# The Onsager–Machlup function on a curved configuration space

A system driven by noise can be assigned a weight for any prescribed smooth path: the probability that it stays within a small distance $\varepsilon$ of that path for a given time. We derive this probability in the limit of small $\varepsilon$ when the configuration space is curved, as is the sphere of directions of a magnetisation vector.

## 1. Premises and statement

**Geometry.** The configuration space is a smooth, complete, $n$-dimensional Riemannian manifold without boundary. Its metric is $G_{ij}$, with inverse $G^{ij}$ and determinant $G$, and repeated indices are summed. The metric defines the scalar product $\langle a,b\rangle=G_{ij}a^ib^j$, the length $|a|$ and the geodesic distance $d(x,x')$, which is the length of the shortest curve between two points. The divergence and the Laplace–Beltrami operator are

$$\operatorname{div}f=\frac{1}{\sqrt G}\,\partial_i\big(\sqrt G\,f^i\big),\qquad \Delta u=\frac{1}{\sqrt G}\,\partial_i\big(\sqrt G\,G^{ij}\partial_ju\big).$$

The scalar curvature $R$ is the trace of the Ricci tensor $R_{ij}$, with the sign that gives $R=2$ on the unit sphere.

**Dynamics.** The state $X_t$ is a diffusion process with generator

$$\mathcal A=D\Delta+f^i\partial_i . \tag{1}$$

This means that the mean of a smooth observable $u(X_t)$ changes at a rate equal to the mean of $\mathcal Au$. The diffusion coefficient $D>0$ is constant, and the drift $f$ is a smooth, time-independent vector field. The probability density $p$ per unit Riemannian volume then obeys the Fokker–Planck equation

$$\partial_tp=D\Delta p-\operatorname{div}(fp). \tag{2}$$

**Tube.** Let $q(t)$, $0\le t\le\tau$, be a smooth path with velocity $v=\dot q$, and let the process start at $X_0=q(0)$. The tube probability is

$$P_\varepsilon[q]=\operatorname{Prob}\big\{d\big(X_t,q(t)\big)<\varepsilon\ \text{ for all }0\le t\le\tau\big\}.$$

We require $\varepsilon\le\varepsilon_0$, where $\varepsilon_0$ is fixed and smaller than the injectivity radius at every point of the path. Each point within a distance $\varepsilon_0$ of $q(t)$ is then joined to $q(t)$ by a unique shortest geodesic.

**Reference.** Let $P^0_\varepsilon$ be the probability that drift-free diffusion in flat $n$-dimensional space, with the same $D$, stays for the time $\tau$ within a distance $\varepsilon$ of its starting point. It depends on $n$, $D$, $\tau$ and $\varepsilon$, and is the same for all paths.

**Statement.** Under these premises,

$$\lim_{\varepsilon\to0}\frac{P_\varepsilon[q]}{P^0_\varepsilon}=e^{-I[q]},\qquad I[q]=\int_0^\tau L(q,\dot q)\,dt, \tag{3}$$

with the Onsager–Machlup function

$$\boxed{L(q,\dot q)=\frac{|\dot q-f|^2}{4D}+\frac12\operatorname{div}f-\frac{DR}{6}} \tag{4}$$

where $f$, $\operatorname{div}f$ and $R$ are evaluated at $q$. We call $I$ the action of the path.

## 2. Derivation

### Step 1. Coordinates that travel with the path

We first turn the moving tube into a fixed ball. Choose orthonormal vectors $e_1,\dots,e_n$ at $q(0)$ and carry them along the path by parallel transport, so that their covariant time derivatives vanish: $\nabla_te_a=0$. For $y=(y^1,\dots,y^n)$, let $\Phi(t,y)$ be the point reached in unit time by the geodesic that leaves $q(t)$ with velocity $y^ae_a(t)$. At each time the $y^a$ are Riemann normal coordinates centred on $q(t)$.

A dot will denote the plain sum over components, as in $y\cdot b=\sum_a y^ab^a$, and $r=\sqrt{y\cdot y}$. We use three standard properties of normal coordinates.

1. The metric is $G_{ab}=\delta_{ab}+O(r^2)$. Its first derivatives, and hence the Christoffel symbols, vanish at $y=0$.
2. Gauss's lemma holds: $G_{ab}y^b=y^a$. The distance from the centre is $r$, and the gradient of $r$ has components $y^a/r$.
3. The volume factor $\Theta=\sqrt G$ has the expansion

$$\Theta(t,y)=1-\tfrac16R_{ab}\,y^ay^b+O(r^3). \tag{5}$$

If $Y_t$ denotes the coordinates of $X_t$, the tube condition becomes $|Y_t|<\varepsilon$.

A point with fixed $y$ moves through the manifold with velocity $w=\partial_t\Phi$. By the chain rule, the time derivative of a function at fixed $y$ equals its time derivative at a fixed point of the manifold plus $w^a\partial_a$ of the function. The operator $\partial_t+\mathcal A$ therefore becomes $\partial_t+\mathcal A_t$ in the travelling coordinates, with

$$\mathcal A_t=D\Delta+b^a\partial_a,\qquad b=f-w. \tag{6}$$

We need $w$ to first order in $y$. At the centre $\Phi(t,0)=q(t)$, so $w=v$ there. The Riemannian connection has no torsion, so mixed covariant derivatives of $\Phi$ commute:

$$\nabla_aw=\nabla_a\,\partial_t\Phi=\nabla_t\,\partial_a\Phi .$$

At the centre $\partial_a\Phi=e_a$, and the right side is $\nabla_te_a=0$. By property 1, covariant and ordinary derivatives agree there, so $w^a=v^a+O(r^2)$. The drift seen from the path is thus

$$b^a=b_0^a+B^a{}_c\,y^c+O(r^2),\qquad b_0=f(q)-v,\qquad B^a{}_c=\partial_cf^a\big|_{y=0}. \tag{7}$$

Since $\Theta$ has no linear term, the trace of $B$ is $\operatorname{tr}B=\operatorname{div}f$ at $q(t)$.

### Step 2. The generator acting on radial functions

Let $F(t,r)$ be a smooth function of $t$ and $y$ that depends on $y$ through $r$. Write $F'=\partial F/\partial r$ and $\partial_r=(y^a/r)\,\partial_a$. Gauss's lemma gives $G^{ab}\partial_bF=F'y^a/r$. Inserting this into the definition of $\Delta$ and using $\partial_a(y^a/r)=(n-1)/r$, we find

$$\Delta F=\frac1\Theta\,\partial_a\Big(\Theta\,F'\,\frac{y^a}{r}\Big)=\Delta_0F+F'\,\partial_r\ln\Theta, \tag{8}$$

where $\Delta_0F=F''+(n-1)F'/r$ is the flat Laplacian. The drift term is

$$b^a\partial_aF=\frac{y\cdot b}{r}\,F'. \tag{9}$$

On radial functions, curvature and drift therefore both add terms proportional to $F'$ to the flat operator $D\Delta_0$.

### Step 3. Removing the first-derivative terms

An integrating factor $e^{S(t,y)}$ removes these terms. The product rule gives

$$\Delta(e^SF)=e^S\Big[\Delta F+2\langle\nabla S,\nabla F\rangle+\big(\Delta S+|\nabla S|^2\big)F\Big],$$

and $\langle\nabla S,\nabla F\rangle=F'\,\partial_rS$ by Gauss's lemma. Together with (8) and (9) this yields

$$e^{-S}(\partial_t+\mathcal A_t)(e^SF)=\partial_tF+D\Delta_0F+\Big[2D\,\partial_rS+D\,\partial_r\ln\Theta+\frac{y\cdot b}{r}\Big]F'-VF, \tag{10}$$

where the terms without a derivative of $F$ have been collected in

$$V=-\Big(\partial_tS+D\Delta S+D|\nabla S|^2+b^a\partial_aS\Big). \tag{11}$$

Setting the square bracket in (10) to zero gives an ordinary differential equation for $S$ along each ray from the centre. We integrate it from the initial value $S(t,0)=0$, using $\Theta(t,0)=1$ and labelling the points of the ray as $sy$ with $0\le s\le1$:

$$S(t,y)=-\frac12\ln\Theta(t,y)-\frac1{2D}\int_0^1y\cdot b(t,sy)\,ds. \tag{12}$$

This function is smooth for $r\le\varepsilon_0$, including at the centre, and so is $V$. Neither depends on $\varepsilon$. With this choice, (10) becomes

$$(\partial_t+\mathcal A_t+V)(e^SF)=e^S\,(\partial_tF+D\Delta_0F). \tag{13}$$

No expansion in $r$ was used to obtain (13). It maps every radial solution of the flat diffusion problem to a solution of the curved problem with an added rate $V$.

### Step 4. From the differential equation to the probability

Take $F(t,r)$ to be the probability that flat, drift-free diffusion, at radius $r$ at time $t$, stays inside the ball $r<\varepsilon$ until time $\tau$. It is radial because the flat problem is invariant under rotations. It solves the backward Kolmogorov equation

$$\partial_tF+D\Delta_0F=0,$$

with $F(t,\varepsilon)=0$ for $t<\tau$ and $F(\tau,r)=1$ for $r<\varepsilon$. By definition, $F(0,0)=P^0_\varepsilon$.

By (13), the function $u=e^SF$ satisfies $(\partial_t+\mathcal A_t+V)u=0$ inside the ball. It is bounded, vanishes on the wall, and equals $e^{S(\tau,y)}$ at the final time. The coefficients are smooth and bounded on the ball, so the Feynman–Kac formula applies. It states that the quantity

$$u(t,Y_t)\,\exp\int_0^tV(t',Y_{t'})\,dt',$$

frozen when the trajectory first touches the wall, has a constant mean.

At $t=0$ this quantity equals $u(0,0)=P^0_\varepsilon$, because $S(0,0)=0$. At $t=\tau$, trajectories that have touched the wall contribute zero. Equating the two means gives

$$P^0_\varepsilon=\mathbb E\left[\mathbf 1_{\rm tube}\,\exp\Big(\int_0^\tau V(t,Y_t)\,dt+S(\tau,Y_\tau)\Big)\right], \tag{14}$$

where $\mathbb E$ is the mean over trajectories, and $\mathbf 1_{\rm tube}$ is 1 for a trajectory that stays in the tube and 0 otherwise.

Smooth functions have bounded derivatives on the closed, bounded set $0\le t\le\tau$, $r\le\varepsilon_0$. Hence there are constants $C_1$ and $C_2$, independent of $\varepsilon$, such that

$$|V(t,y)-V(t,0)|\le C_1r,\qquad |S(\tau,y)|\le C_2r.$$

Every trajectory that contributes to (14) has $r<\varepsilon$ throughout. Its exponent therefore differs from the fixed number $\int_0^\tau V(t,0)\,dt$ by at most $(C_1\tau+C_2)\varepsilon$. The mean of $\mathbf 1_{\rm tube}$ is $P_\varepsilon[q]$. Bounding the exponential from above and below and taking logarithms, we obtain

$$\left|\ln\frac{P_\varepsilon[q]}{P^0_\varepsilon}+\int_0^\tau V(t,0)\,dt\right|\le(C_1\tau+C_2)\,\varepsilon. \tag{15}$$

Letting $\varepsilon\to0$ at fixed path and fixed $D$ proves (3), with $L=V(t,0)$.

### Step 5. The value of $V$ on the path

Equation (11) contains two space derivatives of $S$, so we need $S$ to second order in $y$. From (5), $-\tfrac12\ln\Theta=\tfrac1{12}R_{ab}y^ay^b+O(r^3)$. From (7), the integral in (12) is $b_0\cdot y+\tfrac12\,y\cdot By+O(r^3)$, where the factor $\tfrac12$ is $\int_0^1s\,ds$. Thus

$$S=-\frac{b_0\cdot y}{2D}-\frac{y\cdot By}{4D}+\frac1{12}R_{ab}\,y^ay^b+O(r^3). \tag{16}$$

At the centre, property 1 reduces $\Delta$ to the sum of the second derivatives $\partial_a\partial_a$. Also, $S(t,0)=0$ at all times. At $y=0$ we therefore have

$$\partial_tS=0,\qquad \nabla S=-\frac{b_0}{2D},\qquad \Delta S=-\frac{\operatorname{tr}B}{2D}+\frac R6 .$$

Substitution into (11) gives

$$V(t,0)=\frac{\operatorname{tr}B}{2}-\frac{DR}{6}-\frac{|b_0|^2}{4D}+\frac{|b_0|^2}{2D}.$$

The last two terms add to $|b_0|^2/(4D)$. With $b_0=f-\dot q$ and $\operatorname{tr}B=\operatorname{div}f$, this is (4), and the derivation is complete.

## 3. Consequences

**Covariance.** Each term of (4) is a scalar built from the metric, the drift and the velocity. The function $L$ has the same value in every coordinate system, so it can be evaluated without constructing normal coordinates. For two paths of equal duration and equal tube radius, $P^0_\varepsilon$ cancels:

$$\lim_{\varepsilon\to0}\frac{P_\varepsilon[q_1]}{P_\varepsilon[q_2]}=e^{-(I[q_1]-I[q_2])}. \tag{17}$$

**The three terms.** The first term of (4), the mismatch term, lowers the probability of a path whose velocity departs from the drift. The divergence term raises the probability where the drift converges, that is, where $\operatorname{div}f<0$. The curvature term raises it where $R>0$.

On the unit sphere the last of these effects can be read from (8). A circle of geodesic radius $r$ has circumference $2\pi\sin r$, so $\Theta=\sin r/r$. The extra radial drift is then

$$D\,\partial_r\ln\Theta=D\Big(\cot r-\frac1r\Big)=-\frac{Dr}{3}+O(r^3),$$

which points toward the centre. In the plane, the field $-Dy/3$ has divergence $-2D/3$. Half of this is $-D/3$, the value of $-DR/6$ for $R=2$.

**One dimension with state-dependent noise.** Consider the Stratonovich equation

$$dx=f(x)\,dt+\sqrt{2D}\,g(x)\circ dW_t,$$

with a smooth amplitude $g>0$ and a standard Wiener process $W_t$ of variance $t$. Stratonovich calculus obeys the ordinary chain rule. The Lamperti map $z=\int^x dx'/g(x')$ therefore gives

$$dz=\frac fg\,dt+\sqrt{2D}\,dW_t .$$

This is the process (1) on a line, with drift $f/g$ and $R=0$. Insert $\dot z=\dot x/g$ and $d/dz=g\,d/dx$ into (4). With a prime now denoting $d/dx$, the result is

$$L=\frac{(\dot x-f)^2}{4Dg^2}+\frac g2\Big(\frac fg\Big)'. \tag{18}$$

The same expression follows directly from (4) with the metric $G_{11}=1/g^2$, for which $\operatorname{div}f=g\,(f/g)'$. The tube to which (18) refers has constant half-width $\varepsilon$ in $z$. Its half-width in $x$ is $\varepsilon g+O(\varepsilon^2)$, so it follows the local noise amplitude.

## 4. Illustration: a single-domain particle

### The model

The model system is a single-domain magnetic particle that serves as the free layer of a magnetic tunnel junction, with no applied field or current. It has volume $\Omega$ and a magnetisation of fixed magnitude $M_s$. The direction $\mathbf m$ of the magnetisation is a point on the unit sphere, with polar angle $\theta$ and azimuth $\varphi$. Distances are angles in radians, so $D$ has the unit of inverse time.

We take a uniaxial energy $E=K\Omega\sin^2\theta$, whose minima define the easy axis. The drift is that of the Landau–Lifshitz–Gilbert equation, with damping $\alpha$ and gyromagnetic ratio $\gamma>0$:

$$f=\frac{\gamma}{(1+\alpha^2)M_s\Omega}\,\big(\mathbf m\times\nabla E-\alpha\nabla E\big).$$

Here $\nabla$ is the gradient on the sphere. Thermal agitation at temperature $T$ is modelled as isotropic diffusion, and $D$ is fixed by requiring $p\propto e^{-E/k_BT}$ to be a stationary solution of (2).

The precession field $\mathbf m\times\nabla E$ has zero divergence and is perpendicular to $\nabla p$, so it drops out of that condition. The damping current cancels the diffusion current $-D\nabla p$ when

$$D=\frac{\alpha\gamma k_BT}{(1+\alpha^2)M_s\Omega}. \tag{19}$$

With the reduced barrier $\sigma=K\Omega/k_BT$, the components of the drift along the unit vectors of $\theta$ and $\varphi$ are

$$f_\theta=-2D\sigma\sin\theta\cos\theta,\qquad f_\varphi=\frac{2D\sigma}{\alpha}\sin\theta\cos\theta .$$

Neither depends on $\varphi$, so

$$\operatorname{div}f=\frac{1}{\sin\theta}\,\partial_\theta(\sin\theta\,f_\theta)=-2D\sigma\,(3\cos^2\theta-1).$$

The velocity has components $\dot\theta$ and $\dot\varphi\sin\theta$. With $R=2$, equation (4) becomes

$$L=\frac{(\dot\theta+2D\sigma\sin\theta\cos\theta)^2+\sin^2\theta\,\big(\dot\varphi-\frac{2D\sigma}{\alpha}\cos\theta\big)^2}{4D}-D\sigma(3\cos^2\theta-1)-\frac D3 . \tag{20}$$

### Two paths from the easy axis

On the **resting path**, the magnetisation stays at $\theta=0$. Velocity and drift both vanish there, so

$$I_{\rm rest}=-2\sigma D\tau-\frac{D\tau}{3}. \tag{21}$$

On the **reversing path**, the polar angle grows uniformly, $\theta=\pi t/\tau$, while the azimuth follows the precession, $\dot\varphi=(2D\sigma/\alpha)\cos\theta$. The second square in (20) then vanishes. Over the path, the time averages of $\sin\theta\cos\theta$, $\sin^2\theta\cos^2\theta$ and $\cos^2\theta$ are $0$, $\tfrac18$ and $\tfrac12$. Hence

$$I_{\rm rev}=\Big(\frac{\pi^2}{4D\tau}+\frac{\sigma^2D\tau}{8}\Big)-\frac{\sigma D\tau}{2}-\frac{D\tau}{3}, \tag{22}$$

where the bracket is the mismatch term.

The assumed parameters of the model are $M_s$ = 5 × 10⁵ A/m, $K$ = 4 × 10⁴ J/m³, $\Omega$ = 500 nm³, $\alpha$ = 0.1 and $\gamma=g_L\mu_B/\hbar$ with a Landé factor $g_L$ = 2. At $T$ = 300 K they give $\sigma$ = 4.83 and $D$ = 0.289 ns⁻¹. For a duration $\tau$ = 1 ns we have $D\tau$ = 0.289, and the actions of the model are:

| Path | Mismatch term | Divergence term | Curvature term | Action $I$ | Limit of $P_\varepsilon/P^0_\varepsilon$ |
|---|---|---|---|---|---|
| Resting | 0 | -2.786 | -0.096 | -2.882 | 17.9 |
| Reversing | 9.393 | -0.697 | -0.096 | 8.600 | 1.84 × 10⁻⁴ |

By (17), a thin tube around the reversing path has 1.03 × 10⁻⁵ times the probability of an equally thin tube around the resting path. The curvature of the sphere is constant, so its term cancels in this ratio. It multiplies each entry in the last column by $e^{D\tau/3}$ = 1.10.

### The resting tube at finite radius

The resting tube is the cap $\theta<\varepsilon$. At long times its probability decays at a rate $\lambda_\varepsilon$, the lowest eigenvalue of $-\mathcal A$ with an absorbing rim. The flat reference decays at the rate $\lambda^0_\varepsilon=Dj^2/\varepsilon^2$, where $j$ = 2.40 is the first zero of the Bessel function $J_0$.

For a resting path, $S$ and $V$ do not depend on time, so $C_1$ and $C_2$ do not depend on $\tau$. Dividing (15) by $\tau$ and letting $\tau\to\infty$ gives $|\lambda_\varepsilon-\lambda^0_\varepsilon-L|\le C_1\varepsilon$. Therefore

$$\lim_{\varepsilon\to0}\frac{\lambda_\varepsilon-\lambda^0_\varepsilon}{D}=-2\sigma-\frac13, \tag{23}$$

which equals -9.991 for the model.

The rate $\lambda_\varepsilon$ can also be computed without (4). By symmetry the lowest eigenfunction $u$ does not depend on $\varphi$, so the precession drops out. With primes denoting $d/d\theta$, the eigenvalue equation is

$$u''+(\cot\theta-2\sigma\sin\theta\cos\theta)\,u'=-\frac{\lambda_\varepsilon}{D}\,u,\qquad u(\varepsilon)=0 .$$

The substitution $u=\chi\exp(\tfrac12\sigma\sin^2\theta)$ turns it into $-\chi''-\cot\theta\,\chi'+U\chi=(\lambda_\varepsilon/D)\chi$, with

$$U=\sigma^2\sin^2\theta\cos^2\theta-\sigma(3\cos^2\theta-1).$$

This problem is self-adjoint with weight $\sin\theta$, so the Rayleigh–Ritz principle gives

$$\frac{\lambda_\varepsilon}{D}=\min_{\chi(\varepsilon)=0}\frac{\int_0^\varepsilon(\chi'^2+U\chi^2)\sin\theta\,d\theta}{\int_0^\varepsilon\chi^2\sin\theta\,d\theta}.$$

We minimise over combinations of the five functions $1-\xi^k$, $k=1,\dots,5$, where $\xi=(1-\cos\theta)/(1-\cos\varepsilon)$.

| $\varepsilon$ (rad) | $(\lambda_\varepsilon-\lambda^0_\varepsilon)/D$ | Difference from the limit (23) |
|---|---|---|
| 0.2 | -9.666 | 0.325 |
| 0.1 | -9.909 | 0.082 |
| 0.05 | -9.970 | 0.021 |
| 0.02 | -9.987 | 0.003 |

The difference falls as the cap shrinks. At the smallest radius it is less than a tenth of the magnitude $\tfrac13$ of the curvature term. The computed rate thus distinguishes the limit -9.991 given by (4) from the value -9.657 that the divergence term would give without the curvature term.

The shift $(\lambda_\varepsilon-\lambda^0_\varepsilon)/D$ of the decay rate is plotted against the cap radius $\varepsilon$ for $\sigma$ = 4.83, with these two values as horizontal lines. Near $\varepsilon$ = 0.2 rad the correction for the finite radius happens to cancel the curvature term, and the curve crosses the upper line. For smaller caps it falls below that line and levels off at the limit (23).

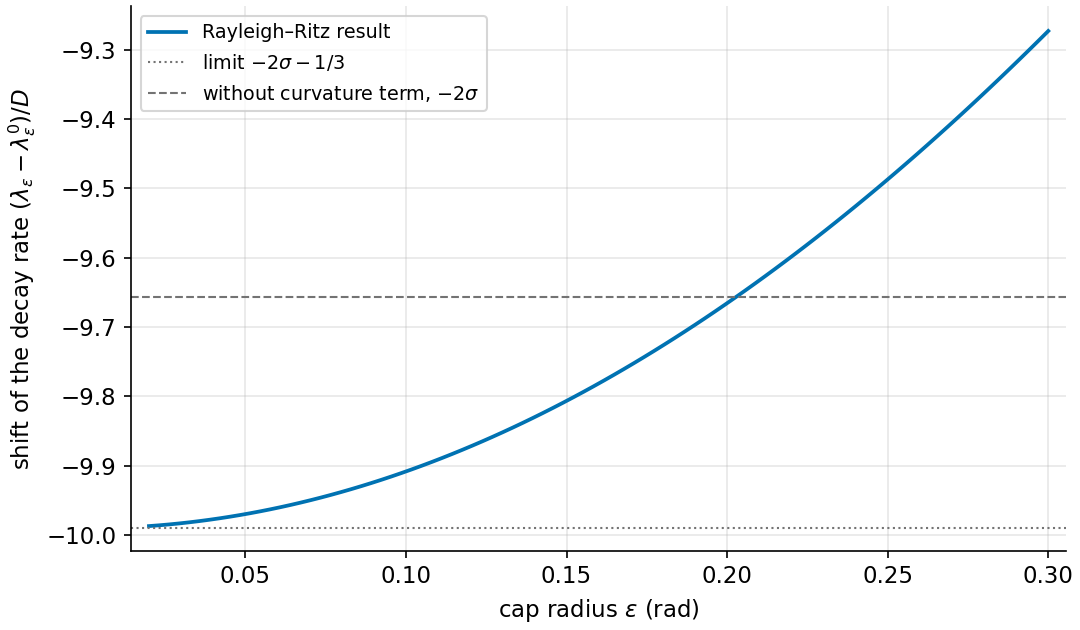

